# Appendix: Comparison theorem for discrete Dirac levels

## A.1 Premises and conventions

One electron of mass $m$ moves about a fixed centre with potential energy $V(r)$, which enters the Dirac equation as the time component of a four-vector. Energies are measured in $mc^2$ and lengths in $\hbar/mc$. The eigenvalue $W$ includes the rest energy. With $l$ the orbital quantum number of the upper component, $\kappa=-(l+1)$ for $j=l+1/2$ and $\kappa=l$ for $j=l-1/2$. The real functions $P$ and $Q$ are $r$ times the upper and lower radial amplitudes. For $\psi=(P,Q)$ the radial equation $H\psi=W\psi$ reads

$$
P'=-\frac{\kappa}{r}P+(W+1-V)\,Q,\qquad Q'=\frac{\kappa}{r}Q-(W-1-V)\,P, \tag{1}
$$

and bound states are normalised to $\int_0^\infty(P^2+Q^2)\,dr=1$.

Each potential is real, is continuous for $r>0$, tends to a finite limit $V_\infty$, and obeys $|V|\le \nu/r+C$ with constants $C$ and $\nu<\sqrt3/2$. Under these conditions three standard theorems hold.

1. $H$ is self-adjoint on the domain of the free radial Dirac operator, whose functions vanish at the origin and at infinity. The essential spectrum consists of the half-lines $W\le V_\infty-1$ and $W\ge V_\infty+1$, so $H$ is unbounded below. An eigenvalue in the gap between them is called a level.
2. By Hardy's inequality, $\psi/r$ is square-integrable for $\psi$ in this domain, and $1/r$ is bounded relative to $H$.
3. By Kato–Rellich perturbation theory, a simple isolated eigenvalue and its normalised eigenfunction vary analytically along a linear family of such potentials. The number of eigenvalues in a closed interval inside the gap is locally constant if the end points are not eigenvalues.

The levels of a given $\kappa$ are simple. For two solutions of (1) with the same $W$, the combination $P\tilde Q-\tilde PQ$ has zero derivative. If both solutions are square-integrable, this constant is integrable on the half-line and therefore zero, so the solutions are proportional.

For the shifted Coulomb potential $V=B-z/r$ with $0<z<\sqrt3/2$, the levels are $B+E_{n\kappa}(z)$, where $n$ is the principal quantum number and Sommerfeld's formula gives

$$
E_{n\kappa}(z)=\left[1+\frac{z^2}{\left(n-|\kappa|+\sqrt{\kappa^2-z^2}\right)^2}\right]^{-1/2}. \tag{2}
$$

## A.2 The comparison theorem

Let $V_1(r)\le V_2(r)$ for all $r$, and join the two potentials by the path

$$
V(r;a)=(1-a)V_1+aV_2=V_1+a\,\Delta V,\qquad \Delta V=V_2-V_1\ge0,\qquad 0\le a\le1. \tag{3}
$$

Every member of the path meets the conditions of A.1. Suppose that a level $W(a)$ of fixed $\kappa$, followed continuously, stays in the gap for $0\le a\le 1$. Write $W_1=W(0)$ and $W_2=W(1)$, and denote the eigenfunction by $\psi_a=(P_a,Q_a)$.

Take two points $a$ and $b$ of the path and differentiate $P_aQ_b-P_bQ_a$ with the help of (1). The terms in $\kappa/r$ cancel in pairs, as do the rest-energy terms, leaving

$$
(P_aQ_b-P_bQ_a)'=\big[(b-a)\,\Delta V-W(b)+W(a)\big]\,(P_aP_b+Q_aQ_b). \tag{4}
$$

The left side integrates to zero because the functions vanish at both ends. Hence

$$
\big[W(b)-W(a)\big]\int_0^\infty(P_aP_b+Q_aQ_b)\,dr=(b-a)\int_0^\infty\Delta V\,(P_aP_b+Q_aQ_b)\,dr. \tag{5}
$$

Divide by $b-a$ and let $b\to a$. By theorem 3, $\psi_b\to\psi_a$ in norm, so the overlap on the left tends to 1. By theorem 2, $\Delta V\psi_a$ is square-integrable, so the integral on the right converges as well. The limit is

$$
\frac{dW}{da}=\int_0^\infty (V_2-V_1)\,(P_a^2+Q_a^2)\,dr\ \ge\ 0. \tag{6}
$$

Integration over the path gives the comparison theorem:

$$
W_2-W_1=\int_0^1da\int_0^\infty (V_2-V_1)\,(P_a^2+Q_a^2)\,dr\ \ge\ 0. \tag{7}
$$

The sign follows from the positivity of $P^2+Q^2$. No lower bound on $H$ and no condition on nodes has entered, so (7) covers excited levels too. A nontrivial solution of the linear system (1) has no point where $P$ and $Q$ vanish together. The inequality is therefore strict if $V_2>V_1$ on some interval.

## A.3 Labelling the levels and keeping them in the gap

To use (7), one must identify the level at both ends and verify that it stays in the gap. Both can be done for the class of potentials

$$
-\frac{\zeta}{r}\le V-V_\infty\le0,\qquad 0<\zeta<\frac{\sqrt3}{2}, \tag{8}
$$

which contains the path (3) whenever it contains the end points.

Shift the energy so that $V_\infty=0$. For any constant $h$, equations (1) give

$$
(PQ-hP^2)'=(W+1-V)(Q-hP)^2+\Big[\frac{2\kappa h}{r}+(1+h^2)(V-W)+1-h^2\Big]P^2 .
$$

Define $\gamma_\kappa=\sqrt{\kappa^2-\zeta^2}$ and choose $h=\zeta\,\mathrm{sgn}(\kappa)/(|\kappa|+\gamma_\kappa)$. Then $2\kappa h=\zeta(1+h^2)$ and $1-h^2=(1+h^2)\gamma_\kappa/|\kappa|$. For a bound state the left side integrates to zero, so

$$
0=\int_0^\infty(W+1-V)(Q-hP)^2\,dr+(1+h^2)\int_0^\infty\Big(V+\frac{\zeta}{r}+\frac{\gamma_\kappa}{|\kappa|}-W\Big)P^2\,dr. \tag{9}
$$

In the gap $W+1-V>0$, and (8) gives $V+\zeta/r\ge0$. If $W$ were below $\gamma_\kappa/|\kappa|$, the right side would be positive. Restoring $V_\infty$, every level therefore obeys

$$
W-V_\infty\ge\frac{\gamma_\kappa}{|\kappa|}>0. \tag{10}
$$

Thus no level enters or leaves the gap through its lower edge, and the levels of each $\kappa$ can be counted from below. Since they are simple, they do not cross, and a level keeps its rank $k=1,2,\dots$ along a path. We label it by $n=k+l$, which agrees with (2).

Within the class (8), either of the following conditions keeps the level $(n,\kappa)$ in the gap along the whole path.

**(i) Coulomb tails.** Both potentials have the form $V_\infty-z_0/r$ beyond some radius, each with its own $V_\infty$ and $z_0>0$. Every member of the path then has such a tail, and at the upper edge of the gap the solutions of (1) oscillate at large $r$. By the oscillation theorem each member has infinitely many levels of each $\kappa$. The level of rank $k$ thus exists for every $a$, and it is continuous by theorem 3.

**(ii) Descent from a known level.** The level exists for $V_2$, and $W_2$ lies below the upper gap edges of both $V_1$ and $V_2$. Follow it from $a=1$ towards $a=0$. By (6) it does not rise, so it cannot reach the upper edge, which is linear in $a$. By (10) it cannot reach the lower edge. It therefore exists for $V_1$, with $W_1\le W_2$.

## A.4 Tangent shifted-Coulomb envelopes

Let $V$ be produced by a spherical charge distribution, with $V_\infty=0$. By Gauss's law, $z(r)=r^2V'(r)$ is the fine-structure constant $\alpha$ times the enclosed charge in units of the elementary charge. Take $z(r)$ piecewise continuous with $0\le z\le\zeta$. Then

$$
V(r)=-\int_r^\infty\frac{z(s)}{s^2}\,ds \tag{11}
$$

belongs to the class (8). The shifted Coulomb potential with the same value and slope at a contact radius $t$ is

$$
V_t(r)=B(t)-\frac{z(t)}{r},\qquad B(t)=V(t)+\frac{z(t)}{t}. \tag{12}
$$

For $z(t)>0$ its levels are $G(t)=E_{n\kappa}(z(t))+B(t)$. Integrating the difference of the slopes from $t$ to $r$ gives

$$
V(r)-V_t(r)=\int_t^r\frac{z(s)-z(t)}{s^2}\,ds. \tag{13}
$$

For a screened point nucleus, $z$ starts at $z(0)=\zeta$ and does not increase. For $r>t$ the integrand of (13) is nonpositive. For $r<t$ it is nonnegative and the direction of integration is reversed. In both cases $V\le V_t$, so $V$ is the lower envelope of its tangents. The limit $r\to\infty$ shows that $B(t)\ge0$.

If $G(t)<1$ for some $t$, condition (ii) applies to the pair $V\le V_t$. It proves that the screened level exists and lies at or below $G(t)$. A second application, to the pair $-\zeta/r\le V$, gives a lower bound. Together,

$$
E_{n\kappa}(\zeta)\le W_{n\kappa}\le\inf_t\big[E_{n\kappa}(z(t))+B(t)\big], \tag{14}
$$

where $t$ runs over the radii with $z(t)>0$ and $G(t)<1$. For the Yukawa potential $V=-\zeta e^{-\mu r}/r$ with $\mu>0$, the entries are $z(t)=\zeta(1+\mu t)e^{-\mu t}$ and $B(t)=\zeta\mu e^{-\mu t}$.

Where $z$ is differentiable, (12) gives $B'=z'/t$, and so

$$
G'(t)=z'(t)\Big[\frac1t+\frac{dE_{n\kappa}}{dz}\Big]. \tag{15}
$$

Equation (6), applied to two Coulomb potentials, gives $dE_{n\kappa}/dz=-\langle1/r\rangle$. The bound is therefore stationary when $1/t$ equals the mean of $1/r$ in the Coulomb state of the tangent potential.

How closely do the bounds (14) enclose a screened level? The figure shows $G(t)$ for the ground level of the Yukawa potential with $\zeta$ = 0.5984 and $\mu$ = 0.1, together with the Coulomb lower bound 0.801 and the level itself, 0.855, found by diagonalising $H$ in a small basis. Every tangent shown lies above the level, and the best one, at the shallow minimum where $1/t=\langle1/r\rangle$, comes much closer to it than the lower bound does.

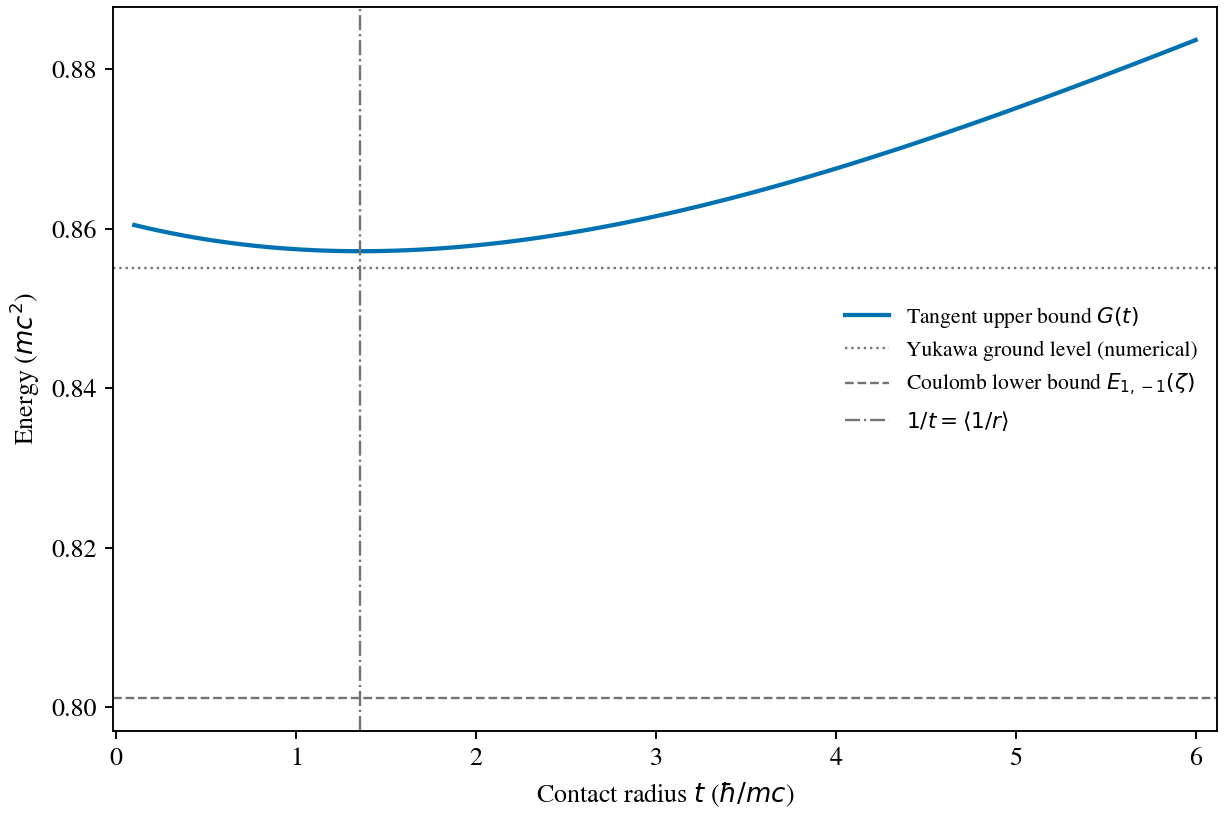

## A.5 Nuclei of finite size

Let a nucleus of charge number $Z$, with $\zeta=Z\alpha$, have a nonnegative spherical charge density confined to $r\le\rho$. Now $z(r)$ does not decrease, and it equals $\zeta$ for $r>\rho$. Condition (i) holds for any pair of such potentials and their tangents with $z(t)>0$. The sign in (13) is reversed, so these tangents give lower bounds, $W_{n\kappa}\ge G(t)$.

Replacing $z$ inside the nucleus by $\zeta$ or by 0 in (11) gives $-\zeta/r\le V\le-\zeta/\max(r,\rho)$. The right side is the potential of a charged shell of radius $\rho$. By (7), for every $(n,\kappa)$,

$$
E_{n\kappa}(\zeta)\le W_{n\kappa}\le W^{\rm shell}_{n\kappa}(\rho). \tag{16}
$$

A uniformly charged ball has $z=\zeta r^3/\rho^3$ and $V=-\zeta(3\rho^2-r^2)/(2\rho^3)$ for $r\le\rho$. Its potential exceeds that of the point nucleus by

$$
\Delta V=\frac{\zeta\,(\rho-r)^2(2\rho+r)}{2\rho^3r}\quad(r\le\rho),\qquad \Delta V=0\quad(r>\rho). \tag{17}
$$

It is also nowhere below its central value $-3\zeta/(2\rho)$. Hence it is at least $-\zeta/\max(r,2\rho/3)$, the potential of a shell of radius $2\rho/3$. Successive potentials in this sequence differ on an interval, so

$$
E_{n\kappa}(\zeta)<W^{\rm shell}_{n\kappa}(2\rho/3)<W^{\rm ball}_{n\kappa}(\rho)<W^{\rm shell}_{n\kappa}(\rho). \tag{18}
$$

## A.6 Illustration: the ground level of hydrogen-like Pb

Take $Z$ = 82 and a model nucleus of assumed radius $R$ = 7 fm. The finite-size shifts below belong to this model. Then $\zeta$ = 0.5984, which is below $\sqrt3/2$, and $\rho=Rmc/\hbar$ = 0.01813. For $n=1$, $\kappa=-1$, the point-nucleus level is $\gamma=\sqrt{1-\zeta^2}$ = 0.80121, a binding energy of 101.58 keV. Its eigenfunction is fixed by

$$
P^2+Q^2=\frac{(2\zeta)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2\zeta r},\qquad \frac QP=-\sqrt{\frac{1-\gamma}{1+\gamma}} .
$$

For this level $dE/dz=-z/\sqrt{1-z^2}\ge-\zeta/\gamma$. Since $\rho$ is smaller than $\gamma/\zeta$ = 1.34, equation (15) gives $G'\ge0$ inside the ball. The best tangent bound is thus reached at $t=\rho$ and equals the point-nucleus level. The shells in (18) sharpen it and add an upper bound.

**Interior solution.** With $u=r/\rho$, write $\rho V=-v_0+v_2u^2$, where $(v_0,v_2)=(3\zeta/2,\zeta/2)$ for the ball and $(\zeta,0)$ for the shell. Insert $P=\sum_{i\ge0}p_iu^{2i+1}$ and $Q=\sum_{i\ge0}q_iu^{2i+2}$ in (1). With $A_\pm=\rho(W\pm1)+v_0$, equal powers of $u$ give

$$
2i\,p_i=A_+q_{i-1}-v_2q_{i-2},\qquad (2i+3)\,q_i=-A_-p_i+v_2p_{i-1}. \tag{19}
$$

Before normalisation $p_0=1$, and coefficients with negative index are zero.

**Exterior solution.** Put $\lambda=\sqrt{1-W^2}$, $x=2\lambda r$ and $\beta=\gamma-\zeta W/\lambda$. The substitution

$$
P=\sqrt{1+W}\,x^\gamma e^{-x/2}(F_1+F_2),\qquad Q=-\sqrt{1-W}\,x^\gamma e^{-x/2}(F_1-F_2)
$$

turns (1) into

$$
x\frac{dF_1}{dx}+\beta F_1=\Big(1+\frac\zeta\lambda\Big)F_2,\qquad x\frac{dF_2}{dx}+(2\gamma-\beta-x)F_2=\Big(1-\frac\zeta\lambda\Big)F_1 .
$$

By the contiguous relations of Tricomi's confluent hypergeometric function $U$, the solution for which $P$ and $Q$ decay is, up to a common factor, $F_1=U(\beta,2\gamma+1,x)$ and $F_2=(\zeta/\lambda-1)\,U(\beta+1,2\gamma+1,x)$.

**Matching.** Continuity of $Q/P$ at the nuclear surface requires

$$
\frac{\sum_iq_i}{\sum_ip_i}=-\sqrt{\frac{1-W}{1+W}}\;\frac{F_1-F_2}{F_1+F_2}\bigg|_{x=2\lambda\rho}. \tag{20}
$$

For the smaller shell, $\rho$ is replaced by $2\rho/3$ throughout. With the series summed through $i=7$, the roots of (20) are as follows.

| Nuclear model | Radius (fm) | Shift $(W-\gamma)\,mc^2$ (eV) |
|---|---|---|
| Point | 0 | 0 |
| Shell, radius $2R/3$ | 4.67 | 52.07 |
| Uniform ball, radius $R$ | 7 | 65.78 |
| Shell, radius $R$ | 7 | 98.94 |

Each root lies below $E_{2,-1}(\zeta)$ = 0.9490. By (16) all levels with $\kappa=-1$ and $n\ge2$ lie at or above that value, so the roots are the ground levels. Their order is that of (18).

On the path from the point nucleus to the ball, equations (6) and (17) give the slope 85.52 eV at $a=0$ and 53.95 eV at $a=1$. The shift of the ball, which by (7) is the mean slope over the path, lies between these two values. Equation (5), evaluated by quadrature with the two end-point eigenfunctions, gives 65.78 eV, in agreement with the root of (20).

Finally, by (16), any nonnegative spherical distribution of the same nuclear charge within the radius $R$ raises the ground level above its point-nucleus value by an amount between 0 and 98.94 eV.